# Bending stress in an untrimmed knife edge

I want the stress in the thin wedge that remains at a bevelled wafer edge when the wafer is ground from the back. In the beam model the peak bending stress is $3p/\tan^2 b$, where $p$ is the grinding pressure and $b$ the wedge angle. It contains neither the position along the wedge nor the remaining wafer thickness. I derive this first, then check the coefficient against a plane elastic solution, and then ask how much of the bevel a trim has to take away.

## Geometry and premises

The wafer lies with its flat front face bonded to a rigid carrier. The ground face is on top and horizontal. Near the edge the front face turns upward into a straight bevel at angle $b$ to the horizontal, with $0<b<\pi/2$. The line where the bevel leaves the bonded face is the root. The remaining thickness over the bonded area is $t$, and I take $t$ to be no greater than the height of the bevel, so that the ground face and the bevel meet in a sharp tip.

I measure $x$ horizontally from the tip towards the root. The local thickness and the length of the overhang are

$$h(x)=x\tan b,\qquad L=\frac{t}{\tan b}.$$

My premises are these:

1. The edge is treated as straight, and I work with a strip of unit width along it.
2. Nothing supports the bevel from below.
3. The grinding load is a uniform normal pressure $p$ on the top face. Shear traction and weight are left out.
4. The material is homogeneous and linear elastic, and displacements are small.
5. On each vertical section the horizontal stress varies linearly through the thickness. This is the beam premise.

Tensile stress counts as positive.

## Moment on a section

I cut the wedge at $x$ and keep the part between the tip and the cut. A load element $p\,d\xi$ at position $\xi$ has the lever arm $x-\xi$ about the cut. The bending moment per unit width is therefore

$$M(x)=\int_0^x p\,(x-\xi)\,d\xi=\frac{p x^2}{2}.$$

The load is vertical and the bevel is free of traction, so the horizontal force on the cut is zero. The horizontal stress then forms a pure couple, whose moment is the same about every point of the section. For this reason the slope of the wedge's midline adds no term to $M$. The vertical shear force acts in the plane of the cut and has no lever arm about its points.

## From moment to stress

Let $\zeta$ be the height above the middle of the section. A linear stress with zero resultant has the form

$$\sigma(\zeta)=s\,\frac{2\zeta}{h},\qquad -\frac h2\le\zeta\le\frac h2,$$

where $s$ is the value at the top face. The pressure bends the tip downward, so the top face is in tension and $s>0$. The couple of this distribution must equal $M$:

$$M=\int_{-h/2}^{h/2}\sigma(\zeta)\,\zeta\,d\zeta
=s\,\frac{2}{h}\int_{-h/2}^{h/2}\zeta^2\,d\zeta
=\frac{s h^2}{6}.$$

I solve for $s$ and insert the moment and the local thickness:

$$s=\frac{6M}{h^2}=\frac{6}{x^2\tan^2 b}\,\frac{p x^2}{2},$$

$$\boxed{\,s=\frac{3p}{\tan^2 b}\,}$$

The factor $x^2$ cancels. The moment grows with the square of the distance from the tip, and so does the section modulus $h^2/6$.

Thinning at fixed $p$ and $b$ reduces $L=t/\tan b$ in proportion to $t$. At the root, both the moment $pt^2/(2\tan^2 b)$ and the section modulus $t^2/6$ fall as $t^2$. Their quotient stays at $3p/\tan^2 b$, so thinning shortens the wedge without relieving it.

## Check with a plane elastic wedge

The beam premise can be dropped if I add others: an isotropic material, plane strain along the edge, and a root section that carries the tractions of the solution below. I use polar coordinates with the origin at the tip, $\theta=0$ on the loaded face and $\theta=b$ on the bevel, with $b$ in radians.

A uniform pressure on a wedge brings in no length, so I try stresses that do not depend on $r$. The matching Airy function is $\phi=r^2f(\theta)$ with

$$f=A+B\theta+C\cos2\theta+D\sin2\theta .$$

Its Laplacian is $4f+f''=4(A+B\theta)$, which is harmonic. Hence $\phi$ is biharmonic, and both equilibrium and compatibility hold. The stresses are

$$\sigma_{\theta\theta}=2f,\qquad \tau_{r\theta}=-f',\qquad \sigma_{rr}=2f+f''.$$

The loaded face requires $f(0)=-p/2$ and $f'(0)=0$. The free bevel requires $f(b)=0$ and $f'(b)=0$. I take the conditions in turn.

- From $f'(0)=0$ I get $B=-2D$.
- From $f'(b)=0$ I get $-D(1-\cos2b)=C\sin2b$, hence $C=-D\tan b$.
- From $f(0)=-p/2$ I get $A=-p/2+D\tan b$.
- With these, $f(b)=0$ becomes
$$D\left[\tan b\,(1-\cos2b)+\sin2b-2b\right]=\frac p2 .$$

The first two terms in the bracket add up to $2\tan b\,(\sin^2b+\cos^2b)=2\tan b$. Therefore

$$D=\frac{p}{4(\tan b-b)} .$$

The radial stress on the top face is $\sigma_{rr}(0)=2(A-C)=-p+4D\tan b$, which gives

$$s_{\rm w}=\frac{p\,b}{\tan b-b}.$$

The top face is horizontal, so this is the same stress component as $s$. It is also independent of the distance from the tip and of $t$. The absence of a thickness thus does not hinge on the linear stress profile.

To compare the coefficients I write the difference over a common denominator:

$$\frac{s_{\rm w}-s}{p}=\frac{b\tan^2b-3(\tan b-b)}{(\tan b-b)\tan^2b}
=\frac{\tfrac{4}{5}\cdot\tfrac{1}{3}\, b^5+O(b^7)}{\tfrac{1}{3}\, b^5+O(b^7)}\;\longrightarrow\;\frac{4}{5}
\qquad(b\to0).$$

Since $s/p$ grows as $3/b^2$, the relative difference tends to zero as $b^2$. The beam formula is the small-angle limit of the wedge solution.

## How much bevel must a trim remove?

I return to the beam model. Suppose a vertical trim cut leaves an overhang $a$, measured outward from the root. While $a<L$, the cut removes the sharp tip. At a distance $y$ outward from the root the thickness is $t-y\tan b$, and the load beyond that section has the moment $p(a-y)^2/2$. The stress becomes

$$s_a(y)=3p\left(\frac{a-y}{t-y\tan b}\right)^2,\qquad 0\le y\le a .$$

The quotient in the bracket has the derivative

$$\frac{d}{dy}\,\frac{a-y}{t-y\tan b}=\frac{a\tan b-t}{(t-y\tan b)^2},$$

which is negative for $a<L$. The largest stress therefore sits at the root:

$$s_a(0)=\frac{3p\,a^2}{t^2}\qquad (t>a\tan b).$$

This is below $3p/\tan^2 b$, but it rises as the wafer is thinned. At $t=a\tan b$ it reaches

$$\frac{3p\,a^2}{a^2\tan^2b}=\frac{3p}{\tan^2 b}.$$

From there on the ground face meets the bevel inside the trim cut. The sharp wedge is back, and its stress is the untrimmed one.

So a partial trim helps down to the thickness $a\tan b$ and no further. For every $a>0$ there are thicknesses at which the full stress returns. If the relief is to hold at every final thickness, the trim must remove the whole bevel, $a=0$. Then there is no overhang and no bending moment from it.

## Illustration: silicon with a 22 degree bevel

I take a grinding pressure of 0.2 MPa, which is an assumed value for this model. The beam stress is

$s=3p/\tan^2b=$ 3.68 MPa,

or 18.4 times the pressure. The isotropic wedge solution gives $s_{\rm w}=$ 3.83 MPa, which is 4.2 percent higher.

For comparison I let a partial trim leave an overhang of $a=$ 100 µm. Its relief ends at $t=a\tan b=$ 40.4 µm. The root stresses at three remaining thicknesses are:

| Thickness $t$ (µm) | Untrimmed overhang $L$ (µm) | Untrimmed stress (MPa) | Stress after partial trim (MPa) |
|---:|---:|---:|---:|
| 100 | 248 | 3.68 | 0.600 |
| 50 | 124 | 3.68 | 2.40 |
| 30 | 74.3 | 3.68 | 3.68 |

In the last row the untrimmed overhang is shorter than $a$, so the cut lies outside the tip and changes nothing.

Each curve climbs as the wafer is thinned and then stops at a kink, where it joins the untrimmed level. The curves give the beam-model stress at the root against the remaining thickness $t$, for trims that leave $a=$ 50, 100 and 200 µm, with $p=$ 0.2 MPa and $b=$ 22 degrees held fixed. A shorter overhang moves the kink to a smaller thickness but leaves the final stress unchanged.

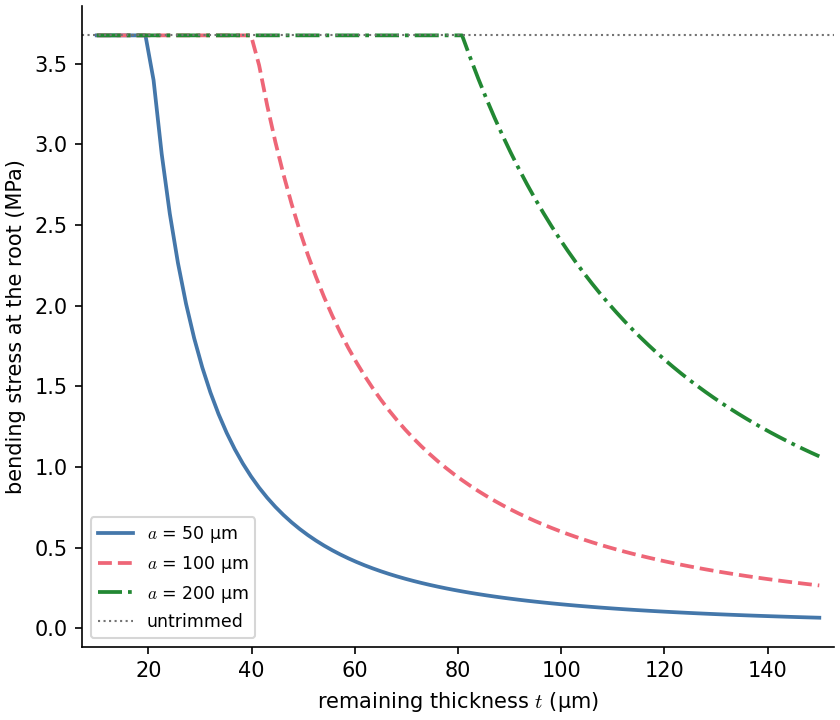

The stress formula contains no elastic constant; silicon enters when I convert stress to strain. I take the beam axis, the edge and the wafer normal along the three cubic axes of the crystal. With zero strain along the edge and, as in beam theory, zero stress along the normal, Hooke's law gives $\varepsilon_{zz}=-(C_{12}/C_{11})\,\varepsilon_{xx}$ and

$$\sigma_{xx}=\left(C_{11}-\frac{C_{12}^2}{C_{11}}\right)\varepsilon_{xx}.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) make the bracket 141 GPa. The surface strain of the untrimmed wedge is then 2.61 × 10⁻⁵, at all three thicknesses.